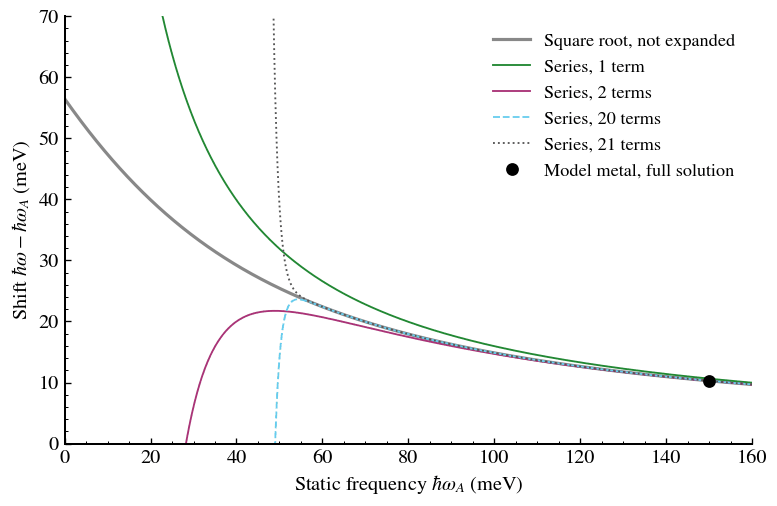

The calculation concerns a lattice vibration in a model metal, a doped honeycomb lattice with one orbital per site. A static calculation lets the electrons refill their levels as the atoms move, which softens the mode to $\omega_A$. When scattering is slow, the real vibration at $\omega$ escapes this softening, and $(\hbar\omega)^2=(\hbar\omega_A)^2+S$. Along the curves the electronic contribution $S$ is held fixed while the static frequency varies.

1. **On the right, the number of terms hardly matters.** Near the black dot all five curves nearly merge. The series expands the square root in powers of $S/(\hbar\omega_A)^2$, which is small there, so the first term, $S/(2\hbar\omega_A)$, carries almost the whole shift. The dot also includes the frequency dependence of transitions between bands, which the curves omit. That changes the shift by only about 0.04 meV, far less than the dot's size.

2. **The left end of the grey curve supplies $S$.** At $\omega_A=0$ the shift is $\sqrt S$. Read that intercept, square it and divide by $2\times150$ meV: the result is the one-term shift at the dot's position, between 10 and 11 meV. One reading at the left edge thus fixes the scale of the whole figure.

3. **Green and magenta enclose grey.** The terms alternate in sign, so an odd number of terms overshoots and an even number undershoots. Dotted and dashed repeat the pattern with 21 and 20 terms. This gives a practical error check: two successive sums bracket the square root, and their separation is the last term added. At 80 meV the green–magenta gap is about 2.5 meV, so the one-term error cannot exceed that.

4. **The long sums fail abruptly.** Coming from the right, dashed and dotted lie on grey, then split within a few meV. To find the reason, take the height of the grey intercept and mark off the same number of meV along the horizontal axis. You arrive just to the right of the visible split. This is where $\hbar\omega_A=\sqrt S$ and the expansion parameter equals one. Further left, the powers eventually grow faster than their coefficients shrink, and the series diverges.

5. **Divergence does not make every extra term harmful at once.** Follow dashed and magenta to their crossing, a little above 50 meV. Just to its right, 20 terms still do better than two, although the infinite series already diverges. To its left, the eighteen additional terms have made the answer worse. At 50 meV the expansion parameter is about 1.3, and the dotted–dashed gap, which is the 21st term alone, is about as large as the shift itself. The number of terms is therefore a setting with two effects: raising it improves accuracy where the series converges and steepens the failure where it does not.

6. **Grey passes through the boundary without a kink.** Nothing happens to the vibration there. The obstacle lies outside the plotted range, at $(\hbar\omega_A)^2=-S$, where the static lattice is unstable and the square root reaches zero. In the expansion parameter this point sits at $-1$. A power series about zero converges only out to its nearest singularity, and equally far in every direction, so an instability at $-1$ also sets the limit at $+1$.

7. **The cure is to choose what to add.** Towards the left edge green rises without bound and magenta plunges below zero, while grey stays finite. The electrons add a fixed amount to the *squared* frequency, because they contribute to the force constant. Adding squares and taking the root once keeps that structure at every $\omega_A$; adding a correction directly to the frequency works only while the correction is relatively small. At the edge itself, the statically softened lattice has no restoring force left for this mode, yet in this clean model the mode still vibrates, with an energy you have already read from the vertical axis.